## How should the cleaning interval of a tin-coated EUV collector respond when one condition changes?

I schedule the cleanings of an EUV collector mirror that gathers tin. Between cleanings its throughput falls by 0.2 percent of its current value per day. A cleaning stops the source for 8 hours and restores the throughput fully. I choose the running time between cleanings so that the mean output over many cycles is greatest.

Suppose that one of these conditions changes, while all the others stay as they are:

1. The cleaning takes 16 hours.
2. The throughput falls by 0.4 percent per day.
3. The source emits 20 percent more light.
4. The cleaning recovers only a fraction 0.8 of the missing throughput.

In each case, should I clean more often or less often, and by what factor? What happens to the mean output? In case 4, does a poorer cleaning call for longer runs, because it achieves less, or for shorter ones?

---

## Answer

Run longer in case 1, shorter in case 2, and exactly as long as before in case 3. In case 4, run shorter, because the deficit that the cleaning leaves behind grows with the length of the run. The sizes follow from a balance between two losses.

### The rule for the original schedule

Let $T$ be the running time between cleanings and $c$ the downtime of one cleaning, so that a full cycle lasts $T+c$. Let $P_0$ be the output with a clean mirror. During a run the output is $P_0e^{-gt}$, where $g$ is the fractional loss rate, here 0.2 percent per day. During a cleaning the output is zero. The mean output is then

$$
M(T)=\frac{P_0}{T+c}\int_0^T e^{-gt}\,dt
=P_0\,\frac{1-e^{-gT}}{g(T+c)} .
$$

With the pure numbers $x=gT$ and $k=gc$, this becomes $M/P_0=(1-e^{-x})/(x+k)$, and its derivative is

$$
\frac{d}{dx}\frac{M}{P_0}=\frac{e^{-x}}{(x+k)^2}\,\bigl[k-(e^x-1-x)\bigr].
$$

The function $e^x-1-x$ rises steadily from zero without bound for $x>0$. The derivative therefore changes sign once, from positive to negative, and the single maximum lies where

$$
e^{gT}=1+g(T+c).
$$

Inserting this condition into $M$ gives $M=P_0e^{-gT}$ at the optimum. The best moment to stop is when the current output has dropped to the long-run mean.

For small $k$, put $s=\sqrt{2k}$ and try $x=s+as^2$ in $e^x-1-x=s^2/2$. The terms in $s^3$ cancel if $a=-1/6$. Hence

$$
T\simeq\sqrt{\frac{2c}{g}}-\frac{c}{3}.
$$

The root alone gives 18.26 days. The second term takes off 2.67 hours, and the numerical solution of the full condition is $T=$ 18.15 days. The mean output is 96.4 percent of $P_0$.

### Predictions by reasoning

Near the optimum $k$ is of order $x^2$. Expanding $M/P_0$ to first order in $x$ then gives the fractional shortfall

$$
L=1-\frac{M}{P_0}\simeq\frac{gT}{2}+\frac{c}{T}.
$$

The first term is the cost of fading: the mirror is on average half a run old. The second is the cost of stopping. One grows with $T$ and the other shrinks, and their sum is least where they are equal. That happens at $T=\sqrt{2c/g}$, where $L=\sqrt{2gc}$.

**Case 1: the cleaning takes twice as long.** Each stop costs twice as much, while fading costs the same as before. It pays to spread the stops out. The balance moves to a run longer by a factor $\sqrt2$, and not by a factor 2, because the longer run also makes fading more expensive. The shortfall grows by $\sqrt2$ as well.

**Case 2: the mirror fades twice as fast.** Now fading costs twice as much at any given $T$, and the stops cost the same. The run should shorten by a factor $\sqrt2$. The shortfall depends on the product $gc$, so it grows by the same factor as in case 1.

**Case 3: the source is brighter.** The extra light multiplies the output at every moment of every run, so it multiplies $M(T)$ by the same factor for every $T$. Such a factor raises the curve without moving its maximum. The interval stays the same and the mean output rises by 20 percent. This uses the premise that $g$ and $c$ are unchanged.

**Case 4: the cleaning is incomplete.** Let a cleaning recover a fraction $f$ of the throughput missing at that time, including what earlier cleanings left behind. After many cycles, each run starts with the same deficit $d$. To first order the run adds $gT$ to it, and the cleaning leaves the fraction $1-f$ of the total:

$$
d=(1-f)(d+gT)\quad\Longrightarrow\quad d=\frac{1-f}{f}\,gT .
$$

The leftover deficit is proportional to the length of the run. Longer runs would therefore make every later run start from a lower level. Adding $d$ to the shortfall gives

$$
L\simeq\frac{gT}{2}+\frac{1-f}{f}\,gT+\frac cT
=\frac{2-f}{f}\,\frac{gT}{2}+\frac cT .
$$

To this order, an incomplete cleaning acts like a faster loss, with $g$ replaced by $g(2-f)/f$. The run shortens by the factor $\sqrt{f/(2-f)}$, which is 0.816 for $f=$ 0.8. The shortfall grows by the inverse factor, 1.22.

### The same cases by calculation

**Cases 1 and 2.** Here the full condition $e^x-1-x=k$ applies with a new $k=gc$. Doubling $c$ and doubling $g$ give the same $k$, hence the same $x$ and the same mean output $P_0e^{-x}$. The running times $T=x/g$ differ by exactly a factor 2, because $g$ does.

The signs hold beyond small $k$. A larger $c$ at fixed $g$ raises $k$, which raises $x$ and so $T$. For a larger $g$ at fixed $c$, use

$$
\frac cT=\frac kx=\frac{e^x-1-x}{x}=\frac x2+\frac{x^2}{6}+\dots
$$

All terms of this series are positive, so $c/T$ increases with $x$. A larger $g$ raises $k$ and $x$, so it raises $c/T$ and shortens $T$.

**Case 3.** The prefactor $P_0$ does not appear in the condition for $T$, so the prediction is already complete.

**Case 4.** Let $A$ be the throughput at the start of a run, relative to a fully clean mirror. It repeats from cycle to cycle if

$$
A=Ae^{-x}+f\,(1-Ae^{-x})
\quad\Longrightarrow\quad
A=\frac{f}{1-(1-f)e^{-x}} .
$$

Any deviation from this level is multiplied by $(1-f)e^{-x}$ in each cycle. For $0<f\le1$ this factor is below 1, so the deviation dies out. The long-run mean output is

$$
\frac{M}{P_0}=\frac{f\,(1-e^{-x})}{\bigl[1-(1-f)e^{-x}\bigr](x+k)} .
$$

Setting the derivative of its logarithm to zero gives

$$
x+k=\frac{(e^x-1)\bigl[1-(1-f)e^{-x}\bigr]}{f},
$$

and, after multiplying out and using $e^x-2+e^{-x}=4\sinh^2(x/2)$,

$$
e^x-1-x+\frac{4(1-f)}{f}\sinh^2\frac x2=k .
$$

The left side rises from zero without bound, so there is one solution, and it is the maximum. For $f=1$ the original rule returns. For $f<1$ the added term is positive, so the left side reaches $k$ at a smaller $x$. An incomplete cleaning of this kind therefore shortens the best run for every $g$ and $c$.

Solving the conditions numerically gives the following table. The mean output is relative to the original source with a clean mirror and no stops.

| Condition | Best run $T$ (days) | $T$ relative to original | Mean output (percent) |
|---|---:|---:|---:|
| Original | 18.1 | 1 | 96.44 |
| 1. Cleaning takes 16 hours | 25.6 | 1.41 | 95.01 |
| 2. Loss of 0.4 percent per day | 12.8 | 0.705 | 95.01 |
| 3. Source brighter by 20 percent | 18.1 | 1 | 115.7 |
| 4. Recovered fraction 0.8 | 14.9 | 0.819 | 95.67 |

The square-root predictions for the change in $T$ agree with the calculated ratios to better than 1 percent. The shortfall grows by a factor 1.40 in cases 1 and 2, against the predicted 1.41. In case 4 it grows by 1.22, against 1.22.

Compared with the original schedule, the mean output peaks at a longer run in case 1 and at shorter runs in cases 2 and 4, with equally high peaks in cases 1 and 2. The curves show $M/P_0$ against the running time $T$; apart from the one condition changed in each case, the loss is 0.2 percent per day and a cleaning takes 8 hours and restores the throughput fully. The vertical line marks the original best run of 18.1 days.

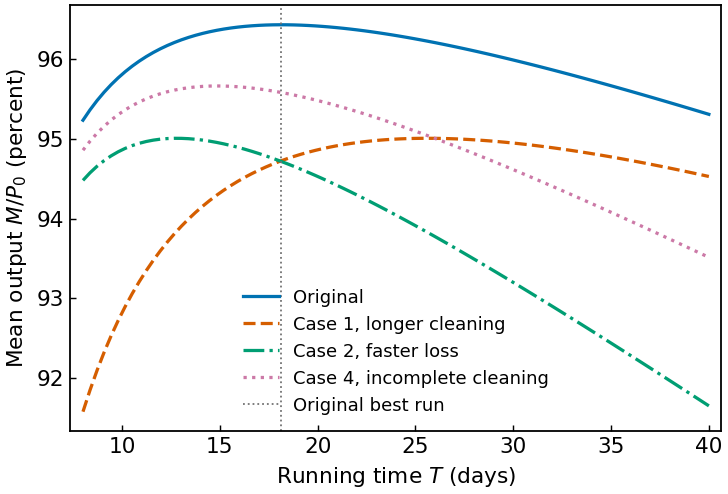

### What if the calendar is not changed?

Suppose the loss rate doubles as in case 2, but the old running time is kept. Write $T=\lambda\sqrt{2c/g}$ with the new $g$. The two costs then add up to

$$
L\simeq\frac12\left(\lambda+\frac1\lambda\right)\sqrt{2gc}.
$$

The old run is too long by $\lambda\simeq\sqrt2$, so the shortfall exceeds its new minimum by a factor of about $3/(2\sqrt2)$, or 1.06. The full formula for $M$ gives a mean output of 94.72 percent with the old calendar and 95.01 percent with the new one. Replanning gains 0.29 percentage points. The faster fading itself costs 1.43 percentage points even with the best new calendar.

The smaller gain has a simple origin. At the minimum the slope of $L$ is zero, so a small error in $T$ enters the output through its square. A change in $g$ or $c$ shifts the minimum value $\sqrt{2gc}$ itself, and rescheduling cannot undo that shift.